\section*{Relativistic Landau levels and the thresholds of one-photon pair creation}

\textbf{Student.} A photon has $\omega^2-\mathbf k^2=0$, whereas the total four-momentum of a free electron and a free positron of mass $m$ has a square of at least $4m^2$. So in empty space one photon cannot become a pair. A static magnetic field does no work. How can it change that verdict?

\textbf{Lecturer.} Your argument uses the conservation of all three components of momentum, and the field removes the two transverse conditions. To find what remains we need the electron states in the field and the rate of transitions between them.

Here are the premises. I put $\hbar=c=1$ and use Heaviside--Lorentz units. The electron has charge $-e$ with $e>0$, and $\alpha_f=e^2/4\pi$. The field $\mathbf B$ is classical, uniform and static, and it points along $+z$. The electron obeys the Dirac equation in this field, which we solve without expanding in $B$. The photon is a quantum of the free radiation field, with $\omega=|\mathbf k|$, and its coupling is kept to first order in the amplitude. No electrons or positrons are present initially. We measure the field by
\begin{equation}
b=\frac{eB}{m^2}=\frac{B}{B_c},\qquad B_c=\frac{m^2}{e}.
\end{equation}

\subsection*{The levels}

\textbf{Lecturer.} Choose the potential $\mathbf A=(0,Bx,0)$. The kinetic momentum is $\boldsymbol\Pi=-i\nabla+e\mathbf A$, and in the Dirac representation, with Pauli matrices $\boldsymbol\sigma$, the Hamiltonian is
\begin{equation}
H=\boldsymbol\alpha\cdot\boldsymbol\Pi+\beta m=
\begin{pmatrix} m&\boldsymbol\sigma\cdot\boldsymbol\Pi\\ \boldsymbol\sigma\cdot\boldsymbol\Pi&-m\end{pmatrix}.
\end{equation}
It contains neither $y$ nor $z$, so the canonical momenta $p_y$ and $p_z$ are conserved. I write $p$ for $p_z$. At fixed $p_y$ we have $\Pi_y=eB(x-x_0)$ with $x_0=-p_y/eB$, and hence $[\Pi_x,\Pi_y]=-ieB$. It follows that
\begin{equation}\label{eq:ladder}
a=\frac{\Pi_x-i\Pi_y}{\sqrt{2eB}},\qquad
a^\dagger=\frac{\Pi_x+i\Pi_y}{\sqrt{2eB}}
\end{equation}
obey $[a,a^\dagger]=1$. They generate oscillator states $|j\rangle$, $j=0,1,2,\dots$, centred on $x_0$, with $a|j\rangle=\sqrt j\,|j-1\rangle$.

\textbf{Student.} Then $\Pi_x^2+\Pi_y^2=eB(2a^\dagger a+1)$. Shouldn't the squared energy contain odd multiples of $eB$, with a zero-point term in the lowest level?

\textbf{Lecturer.} The spin adds a term of the same size. From \eqref{eq:ladder},
\begin{equation}
\boldsymbol\sigma\cdot\boldsymbol\Pi=
\begin{pmatrix}p&\sqrt{2eB}\,a\\ \sqrt{2eB}\,a^\dagger&-p\end{pmatrix},
\end{equation}
and squaring this with $aa^\dagger=a^\dagger a+1$ gives
\begin{equation}\label{eq:square}
(\boldsymbol\sigma\cdot\boldsymbol\Pi)^2=p^2+eB(2a^\dagger a+1)+eB\sigma_z .
\end{equation}
Spin up with $j=n-1$ and spin down with $j=n$ share the eigenvalue $p^2+2neB$. We therefore group them. In a box with sides $L_x,L_y,L_z$, periodic in $y$ and $z$, take
\begin{equation}\label{eq:spinor}
\psi=\frac{e^{i(p_yy+pz)}}{\sqrt{L_yL_z}}
\bigl(c_1|n-1\rangle,\;c_2|n\rangle,\;c_3|n-1\rangle,\;c_4|n\rangle\bigr)^{T},
\end{equation}
with the convention $|{-1}\rangle=0$. On the four coefficients $H$ acts as the matrix
\begin{equation}
H_n=\begin{pmatrix}m&h_n\\h_n&-m\end{pmatrix},\qquad
h_n=\begin{pmatrix}p&\lambda_n\\ \lambda_n&-p\end{pmatrix},\qquad
\lambda_n=\sqrt{2neB}.
\end{equation}
Since $h_n^2=p^2+\lambda_n^2$, the square $H_n^2$ is $m^2+p^2+\lambda_n^2$ times the unit matrix. The eigenvalues are $\pm E_n$, where
\begin{equation}\label{eq:levels}
\boxed{E_n=\sqrt{m^2+p_z^2+2neB}},\qquad n=0,1,2,\dots
\end{equation}
These are the relativistic Landau levels. Each has the dispersion $E_n^2=M_n^2+p^2$ of motion in one dimension with the mass
\begin{equation}
M_n=\sqrt{m^2+\lambda_n^2}=m\sqrt{1+2nb}.
\end{equation}
Because $H_n$ is traceless, each sign of the energy occurs twice, so a level with $n\ge1$ has two spin states.

\textbf{Student.} The matrix is traceless for $n=0$ as well. Why do you exclude that case?

\textbf{Lecturer.} For $n=0$ the coefficients $c_1$ and $c_3$ multiply the zero vector and describe no state. On the remaining pair $(c_2,c_4)$ the Hamiltonian is
\begin{equation}
\begin{pmatrix}m&-p\\-p&-m\end{pmatrix},
\end{equation}
with the eigenvalues $+E_0$ and $-E_0$ once each. The lowest level thus has a single spin state. Both components have $\sigma_z=-1$, so the electron spin is opposite to the field, and the spin term in \eqref{eq:square} cancels your zero-point term. We have missed no solution: the oscillator states are complete, and each of them, placed in any of the four spinor components, belongs to one of the blocks \eqref{eq:spinor}.

\textbf{Student.} The energy does not depend on $p_y$. Won't a sum over final states diverge?

\textbf{Lecturer.} It grows with the area, so we count per area and take the limit of a large box. The allowed values of $p_y$ are $2\pi/L_y$ apart, which puts the centres $x_0$ a distance $2\pi/(eBL_y)$ apart. The number $\mathcal N$ of centres within the length $L_x$ then satisfies
\begin{equation}\label{eq:count}
\boxed{\frac{\mathcal N}{L_xL_y}=\frac{eB}{2\pi}}
\end{equation}
for each $n$, each $p$, each spin state and each sign of the energy. The motion along the field contributes $L_z\,dp/2\pi$ states in an interval $dp$.

\subsection*{What the conservation laws allow}

\textbf{Lecturer.} Now expand the Dirac field in these solutions. A solution of positive energy is multiplied by an electron annihilation operator. A solution of energy $-E_{n'}$ and longitudinal momentum $p$ is multiplied by the creation operator of a positron with energy $E_{n'}$ and longitudinal momentum $-p$.

The field is symmetric about $z$, so we may choose the axes such that the photon has $\mathbf k=\omega(\sin\theta,0,\cos\theta)$, with $0<\theta<\pi$. If the electron is created in level $n$ with longitudinal momentum $p_-$, and the positron in level $n'$ with $p_+$, then
\begin{equation}\label{eq:cons}
\omega=E_n(p_-)+E_{n'}(p_+),\qquad \omega\cos\theta=p_-+p_+ .
\end{equation}

\textbf{Student.} And the two transverse components?

\textbf{Lecturer.} Conservation of the canonical momentum $p_y$ ties the centre of one particle to that of the other, which does not affect the energies. Your first argument uses the kinetic momenta. Since $[\Pi_x,\Pi_y]=-ieB$, neither $\Pi_x$ nor $\Pi_y$ commutes with $H$, so neither is conserved, and these are the two conditions the argument loses.

Introduce rapidities by $E_n=M_n\cosh\eta$, $p_-=M_n\sinh\eta$, and likewise $\eta'$ for the positron. Subtracting the squares of the two equations \eqref{eq:cons} gives
\begin{equation}\label{eq:rapid}
\omega^2\sin^2\theta=M_n^2+M_{n'}^2+2M_nM_{n'}\cosh(\eta-\eta').
\end{equation}
The hyperbolic cosine is at least 1, so the level pair $(n,n')$ requires
\begin{equation}\label{eq:kin}
w\equiv\omega\sin\theta\;\ge\;w_{nn'}\equiv M_n+M_{n'} .
\end{equation}
Conversely, if this inequality holds, \eqref{eq:rapid} can be solved for $\eta-\eta'$, and a common shift of both rapidities then matches the longitudinal momentum.

\textbf{Student.} The smallest value of $w_{nn'}$ is $2m$, and polarisation appears nowhere. How could two polarisations have different thresholds?

\textbf{Lecturer.} A transition that conserves energy and momentum still needs a nonzero amplitude. To compute it, boost along $z$ with velocity $\cos\theta$, for which $\gamma=1/\sin\theta$. The potential $(0,Bx,0)$ is unchanged, and so are the levels. The photon now has $k_z=0$ and frequency $\gamma\omega(1-\cos^2\theta)=w$, and it travels along $x$.

I name the modes by their electric vector. The mode $\perp$ has $\boldsymbol\epsilon=(0,1,0)$, normal to the plane of $\mathbf k$ and $\mathbf B$, and the boost leaves that vector alone. The mode $\parallel$ has $\boldsymbol\epsilon=(-\cos\theta,0,\sin\theta)$, in that plane. A gauge transformation lets us add a multiple of the photon four-momentum to its polarisation four-vector. With components in the order $(t,x,y,z)$,
\begin{equation}
(0,-\cos\theta,0,\sin\theta)+\cot\theta\,(1,\sin\theta,0,\cos\theta)
=\frac{(\cos\theta,0,0,1)}{\sin\theta},
\end{equation}
and the boost turns this into $(0,0,0,1)$. In the new frame the two modes are polarised along $y$ and along $z$.

\textbf{Student.} But a rate is not invariant. How do we get back?

\textbf{Lecturer.} In the new frame the photon stays at fixed $z$, so a time interval $d\tilde t$ there corresponds to $dt=\gamma\,d\tilde t$ in the original frame. The probability of conversion is the same in both. If $\Gamma(w)$ is the rate in the new frame, the probability per unit path length in the original frame is
\begin{equation}\label{eq:kappa}
\kappa(\omega,\theta)=\sin\theta\;\Gamma(\omega\sin\theta).
\end{equation}

\subsection*{The amplitude}

\textbf{Lecturer.} The coupling to the radiation field is $e\int\psi^\dagger\boldsymbol\alpha\cdot\mathbf A_{\rm rad}\psi\,d^3x$. Absorbing the photon replaces $\mathbf A_{\rm rad}$ by $\boldsymbol\epsilon\,e^{iwx}/\sqrt{2w\Omega}$, where $\Omega=L_xL_yL_z$. The term that creates a pair contains the matrix element of $\boldsymbol\alpha\cdot\boldsymbol\epsilon\,e^{iwx}$ from a negative-energy solution in block $n'$ to a positive-energy solution in block $n$. The integrals over $y$ and $z$ force the two solutions to have the same $p_y$ and the same $p$, and therefore the same centre $x_0$.

By \eqref{eq:ladder}, $i(x-x_0)=(a^\dagger-a)/\sqrt{2eB}$, so
\begin{equation}
e^{iwx}=e^{iwx_0}D,\qquad D=e^{\sqrt\xi\,(a^\dagger-a)},\qquad \xi=\frac{w^2}{2eB}.
\end{equation}
The constant phase drops out of the rate. Since $[a,a^\dagger]$ is a number, the Baker--Campbell--Hausdorff formula gives $D=e^{-\xi/2}e^{\sqrt\xi\,a^\dagger}e^{-\sqrt\xi\,a}$. To find $D_{jl}=\langle j|D|l\rangle$ for $j\ge l$, expand both exponentials, lower $r$ times and raise $r+j-l$ times:
\begin{equation}\label{eq:overlap}
\begin{aligned}
D_{jl}&=e^{-\xi/2}\sqrt{j!\,l!}\sum_{r=0}^{l}
\frac{(-1)^r\,\xi^{\,r+(j-l)/2}}{r!\,(r+j-l)!\,(l-r)!}\\
&=\sqrt{\frac{l!}{j!}}\;\xi^{(j-l)/2}e^{-\xi/2}L_l^{(j-l)}(\xi).
\end{aligned}
\end{equation}
The second line uses the defining series of the associated Laguerre polynomial. These overlaps are real, and $D_{00}=e^{-\xi/2}$. Transposing $D$ reverses the sign of $\sqrt\xi$, so $D_{lj}=(-1)^{j-l}D_{jl}$. An overlap with an index $-1$ is zero.

Between the coefficients of \eqref{eq:spinor}, the operators $\alpha_zD$ and $\alpha_yD$ become
\begin{equation}
V=\begin{pmatrix}0&v\\v&0\end{pmatrix},\qquad
v_\parallel=\begin{pmatrix}X&0\\0&-Y\end{pmatrix},\qquad
v_\perp=\begin{pmatrix}0&-iX\\iY&0\end{pmatrix},
\end{equation}
where
\begin{equation}\label{eq:XY}
(X,Y)=\begin{cases}
(D_{n-1,n'-1},\;D_{nn'})&\text{for }\parallel,\\
(D_{n-1,n'},\;D_{n,n'-1})&\text{for }\perp.
\end{cases}
\end{equation}

\textbf{Student.} For $n=n'=0$ both entries of $v_\perp$ vanish. Is that more than a product of your convention about the index $-1$?

\textbf{Lecturer.} It follows from the single spin state. Both solutions with $n=0$ have $\sigma_z=-1$ in their upper and lower components. The operator $\alpha_y$ contains $\sigma_y$, which reverses $\sigma_z$, and $e^{iwx}$ does not act on spin. The result is orthogonal to every state with $n=0$. So the $\perp$ photon cannot put both particles in the lowest level, whatever its energy.

For the other cases we need the squared matrix element $S$, summed over spins. Write $E=E_n$ and $E'=E_{n'}$. The projectors on the two signs of the energy are $(1\pm H_n/E_n)/2$, so
\begin{equation}
S=\frac14\operatorname{Tr}\left[\Bigl(1+\frac{H_n}{E}\Bigr)V\Bigl(1-\frac{H_{n'}}{E'}\Bigr)V^\dagger\right].
\end{equation}
This also covers the lowest level, because its two spurious components decouple in $H_0$ and meet zeros in $V$.

The terms linear in a Hamiltonian have zero trace, since the blocks $+m$ and $-m$ cancel. With tr for a $2\times2$ trace, block multiplication gives $\operatorname{Tr}VV^\dagger=2\operatorname{tr}vv^\dagger$ and
\begin{equation}
\operatorname{Tr}(H_nVH_{n'}V^\dagger)=-2m^2\operatorname{tr}vv^\dagger+2\operatorname{tr}(h_nvh_{n'}v^\dagger).
\end{equation}
For either mode $\operatorname{tr}vv^\dagger=X^2+Y^2$, and multiplying out the last product gives
\begin{equation}
\operatorname{tr}(h_nvh_{n'}v^\dagger)=\pm p^2(X^2+Y^2)-2\lambda_n\lambda_{n'}XY,
\end{equation}
with the upper sign for $\parallel$ and the lower for $\perp$. With the same rule for the signs,
\begin{equation}\label{eq:N}
N_{nn'}\equiv2EE'S=(EE'+m^2\mp p^2)(X^2+Y^2)+2\lambda_n\lambda_{n'}XY .
\end{equation}

\subsection*{The rate and the two thresholds}

\textbf{Lecturer.} The final states form a continuum in $p$ and the coupling is taken to first order, so Fermi's golden rule applies. The degeneracy \eqref{eq:count} enters once, because the two solutions share $p_y$:
\begin{equation}
\begin{aligned}
\Gamma&=2\pi\,\frac{e^2}{2w\Omega}\,\frac{eBL_xL_y}{2\pi}\sum_{n,n'}\int\frac{L_z\,dp}{2\pi}\,S\,\delta(w-E-E')\\
&=\frac{\alpha_feB}{w}\sum_{n,n'}\int dp\;S\,\delta(w-E-E').
\end{aligned}
\end{equation}
The box has cancelled. On the support of the delta function $E+E'=w$, while $E^2-E'^2=M_n^2-M_{n'}^2$. Hence $E=(w^2+M_n^2-M_{n'}^2)/2w$, and $p^2=E^2-M_n^2$ has the two roots $p=\pm p_{nn'}$, with
\begin{equation}\label{eq:p}
p_{nn'}^2=\frac{\bigl[w^2-(M_n+M_{n'})^2\bigr]\bigl[w^2-(M_n-M_{n'})^2\bigr]}{4w^2}.
\end{equation}
At each root the delta function contributes the reciprocal of
\begin{equation}\label{eq:slope}
\left|\frac{d(E+E')}{dp}\right|=\frac{|p|}{E}+\frac{|p|}{E'}=\frac{w\,p_{nn'}}{EE'} .
\end{equation}
Since $S$ is even in $p$, the two roots contribute equally, and
\begin{equation}\label{eq:rate}
\Gamma(w)=\frac{\alpha_feB}{w^2}\sum_{w_{nn'}<w}\frac{N_{nn'}}{p_{nn'}} ,
\end{equation}
where the sum runs over ordered pairs $(n,n')$.

\textbf{Student.} You treated the two polarisations separately. Don't their amplitudes interfere for a photon in a superposition?

\textbf{Lecturer.} The interference term contains $\operatorname{tr}v_\parallel v_\perp^\dagger$, which vanishes because one matrix is diagonal and the other off-diagonal. It also contains $\operatorname{tr}(h_nv_\parallel h_{n'}v_\perp^\dagger)$. A nonzero term there needs the diagonal part of one $h$ and the off-diagonal part of the other, so this trace is proportional to $p$ and cancels between the two roots. The rate for a superposition is therefore the weighted mean of $\Gamma_\parallel$ and $\Gamma_\perp$.

Now take the lowest pair for each mode. For $\parallel$ and $(0,0)$, \eqref{eq:XY} gives $X=0$ and $Y=e^{-\xi/2}$. Since $E_0^2+m^2-p^2=2m^2$, we have $N_{00}=2m^2e^{-\xi}$, and
\begin{equation}\label{eq:par}
\Gamma_\parallel=\frac{2\alpha_feB\,m^2e^{-\xi}}{w^2\sqrt{w^2/4-m^2}},\qquad w_{00}<w<w_{01}.
\end{equation}
For $\perp$ the pair $(0,0)$ is absent. The pair $(1,0)$ has $X=e^{-\xi/2}$ and $Y=0$, and the pair $(0,1)$ has these values exchanged. For each of them $N=(E_0E_1+E_0^2)e^{-\xi}=E_0we^{-\xi}$, so together they give
\begin{equation}\label{eq:perp}
\Gamma_\perp=\frac{2\alpha_feB\,E_0\,e^{-\xi}}{w\,p_{01}},\qquad w_{01}<w<w_{02},
\end{equation}
with $E_0=\sqrt{m^2+p_{01}^2}$. The interval ends at $w_{02}$ because $M_n$ is strictly concave in $n$, which makes $m+M_2$ smaller than $2M_1$. Both rates are positive on their intervals, so the thresholds are
\begin{equation}\label{eq:thresholds}
\boxed{\omega\sin\theta=\begin{cases}
2m&\text{for }\parallel,\\
m\bigl(1+\sqrt{1+2b}\,\bigr)&\text{for }\perp.
\end{cases}}
\end{equation}

\subsection*{The peaks}

\textbf{Student.} The denominator $p_{nn'}$ in \eqref{eq:rate} goes to zero whenever a new pair opens. What does the rate do there?

\textbf{Lecturer.} Put $w=w_{nn'}+\Delta$ and let $\Delta\to0^+$. The first bracket in \eqref{eq:p} behaves as $2w_{nn'}\Delta$ and the second tends to $4M_nM_{n'}$, so $p_{nn'}^2/\Delta\to2M_nM_{n'}/w_{nn'}$. The contribution of the new pair is then asymptotically
\begin{equation}\label{eq:peak}
\Gamma_{nn'}\sim\frac{\alpha_feB\,N_{nn'}^{(0)}}{w_{nn'}^{3/2}\sqrt{2M_nM_{n'}}}\;\frac{1}{\sqrt{w-w_{nn'}}},
\end{equation}
where $N_{nn'}^{(0)}$ is \eqref{eq:N} at $p=0$ and $w=w_{nn'}$. The inverse square root comes from \eqref{eq:slope}: the energy of the pair depends on a single continuous variable, and it is stationary at $p=0$.

\textbf{Student.} That is a peak provided $N_{nn'}^{(0)}$ is not zero. But the term $XY$ can be negative, and Laguerre polynomials have zeros. Couldn't some peaks be missing?

\textbf{Lecturer.} Take the cancellation first. At $p=0$ we have $EE'=M_nM_{n'}$, and the Cauchy--Schwarz inequality for the vectors $(m,\lambda_n)$ and $(m,\lambda_{n'})$ gives $M_nM_{n'}\ge m^2+\lambda_n\lambda_{n'}$. Therefore
\begin{equation}
N_{nn'}^{(0)}\ge2m^2(X^2+Y^2)+\lambda_n\lambda_{n'}(X+Y)^2 ,
\end{equation}
which is positive unless $X$ and $Y$ both vanish.

To locate the zeros of \eqref{eq:overlap}, put $d=j-l$ and use the Laguerre recurrence
\begin{equation}
\xi L_r^{(d)}=(2r+d+1)L_r^{(d)}-(r+1)L_{r+1}^{(d)}-(r+d)L_{r-1}^{(d)},
\end{equation}
with $L_{-1}^{(d)}=0$. For $l=0$ the polynomial is constant and has no zero. For $l\ge1$, at a zero of $L_l^{(d)}$ the equations with $r=0,\dots,l-1$ close, and they say that $\xi$ is an eigenvalue of a tridiagonal matrix. Rescaling the components makes this matrix symmetric, with diagonal entries $2r+d+1$ and entries of magnitude $\sqrt{r(r+d)}$ linking $r-1$ to $r$. By Gershgorin's theorem no eigenvalue exceeds the largest sum of magnitudes in a row. Every zero thus obeys
\begin{equation}
\xi<2l+d+2\sqrt{l(l+d)}=\bigl(\sqrt j+\sqrt l\,\bigr)^2 .
\end{equation}
At the threshold of $(n,n')$, however, $M_n>\lambda_n$ gives
\begin{equation}
\xi=\frac{(M_n+M_{n'})^2}{2eB}>\bigl(\sqrt n+\sqrt{n'}\,\bigr)^2 .
\end{equation}
The indices of $X$ and $Y$ do not exceed $n$ and $n'$, so the threshold lies beyond all their zeros. Neither overlap vanishes there unless it has an index $-1$. By \eqref{eq:XY}, both have such an index for $\perp$ with $n=n'=0$ and in no other case. Every level pair therefore gives an inverse-square-root peak in both modes, with the single exception of $(0,0)$ in the $\perp$ mode.

\textbf{Student.} Then you have proved that a first-order rate is unbounded. How can it give a probability?

\textbf{Lecturer.} The singularity \eqref{eq:peak} is integrable, so the rate averaged over a bounded photon spectrum is finite. Take photons spread uniformly over the window $2m<w<w_{01}$ between the two thresholds, whose width is $M_1-m$. In \eqref{eq:par} substitute $w=2\sqrt{m^2+p^2}$, so that $dw=4p\,dp/w$ and $\xi=2/b+2p^2/eB$. The factor $p$ cancels the singular denominator, leaving
\begin{equation}\label{eq:mean}
\overline\Gamma_\parallel=\frac{\alpha_feB\,m^2e^{-2/b}}{M_1-m}
\int_0^{p_*}\frac{e^{-2p^2/eB}}{(m^2+p^2)^{3/2}}\,dp,
\end{equation}
where $p_*=\sqrt{w_{01}^2/4-m^2}$. By \eqref{eq:kappa}, the mean probability of conversion along a path of length $\ell$ is $P=\ell\sin\theta\;\overline\Gamma_\parallel$. Our first-order premise requires $P\ll1$.

\subsection*{A pulsar polar cap}

\textbf{Student.} Then let us try a polar cap with $B=1 \times 10^{8}$~T. Does passing the threshold mean that the photon is absorbed?

\textbf{Lecturer.} Model the cap as an empty region of uniform field, with an assumed angle $\theta=0.1$~rad and an assumed path length $\ell=1$~km. In SI units $B_c=m^2c^2/e\hbar=4.41 \times 10^{9}$~T, so $b=0.0227$. Each spin state of a level holds $eB/2\pi\hbar=2.42 \times 10^{22}$ states per square metre. With $mc^2=511.0$~keV, the first excited level \eqref{eq:levels} lies $11.4$~keV above the lowest at $p=0$. The first four openings given by \eqref{eq:kin} are these:

\begin{center}
\begin{tabular}{cccc}
\hline
Level pair & $\hbar\omega\sin\theta$ (MeV) & $\hbar\omega$ (MeV) & Modes with a peak\\
\hline
$(0,0)$ & $1.0220$ & $10.237$ & $\parallel$\\
$(0,1),\,(1,0)$ & $1.0334$ & $10.352$ & $\parallel,\ \perp$\\
$(0,2),\,(2,0)$ & $1.0446$ & $10.464$ & $\parallel,\ \perp$\\
$(1,1)$ & $1.0449$ & $10.466$ & $\parallel,\ \perp$\\
\hline
\end{tabular}
\end{center}

The first two rows are the thresholds \eqref{eq:thresholds}. Between them lies a band of photon energies $115$~keV wide, in which the $\parallel$ mode converts and the $\perp$ mode does not. Midway between the second and third rows the $\perp$ mode is open, and \eqref{eq:perp} with \eqref{eq:kappa} gives $\kappa_\perp=9.41 \times 10^{-32}\ \mathrm{m}^{-1}$.

The mean rate \eqref{eq:mean} in the band between the thresholds carries the overlap factor $e^{-2/b}=4.58 \times 10^{-39}$. It gives a mean attenuation coefficient of $7.80 \times 10^{-31}\ \mathrm{m}^{-1}$ for the $\parallel$ mode, and so $P=7.80 \times 10^{-28}$ over the assumed path. The condition $P\ll1$ is met, and in this model almost all the photons of that band cross the cap without converting, although they are above the threshold $2m$.

The plot below shows $\kappa$ from \eqref{eq:kappa} and \eqref{eq:rate} against $w/m$ for both modes, at $b=0.0227$ and $\theta=0.1$~rad. Below $w_{01}$ only the $\parallel$ mode converts; $\kappa_\perp$ is exactly zero there, and the flat line at the bottom stands for this zero on the logarithmic axis. Each opening in the table gives an inverse-square-root peak, drawn with a finite height, and the peaks at $w_{02}$ and $w_{11}$ almost coincide.

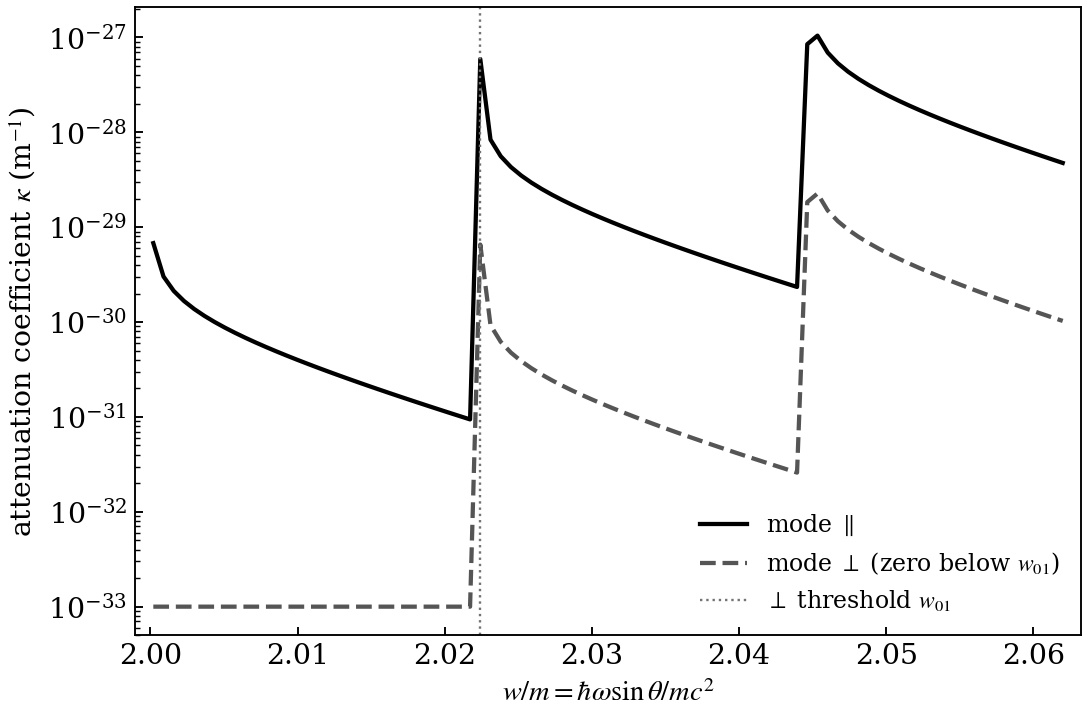

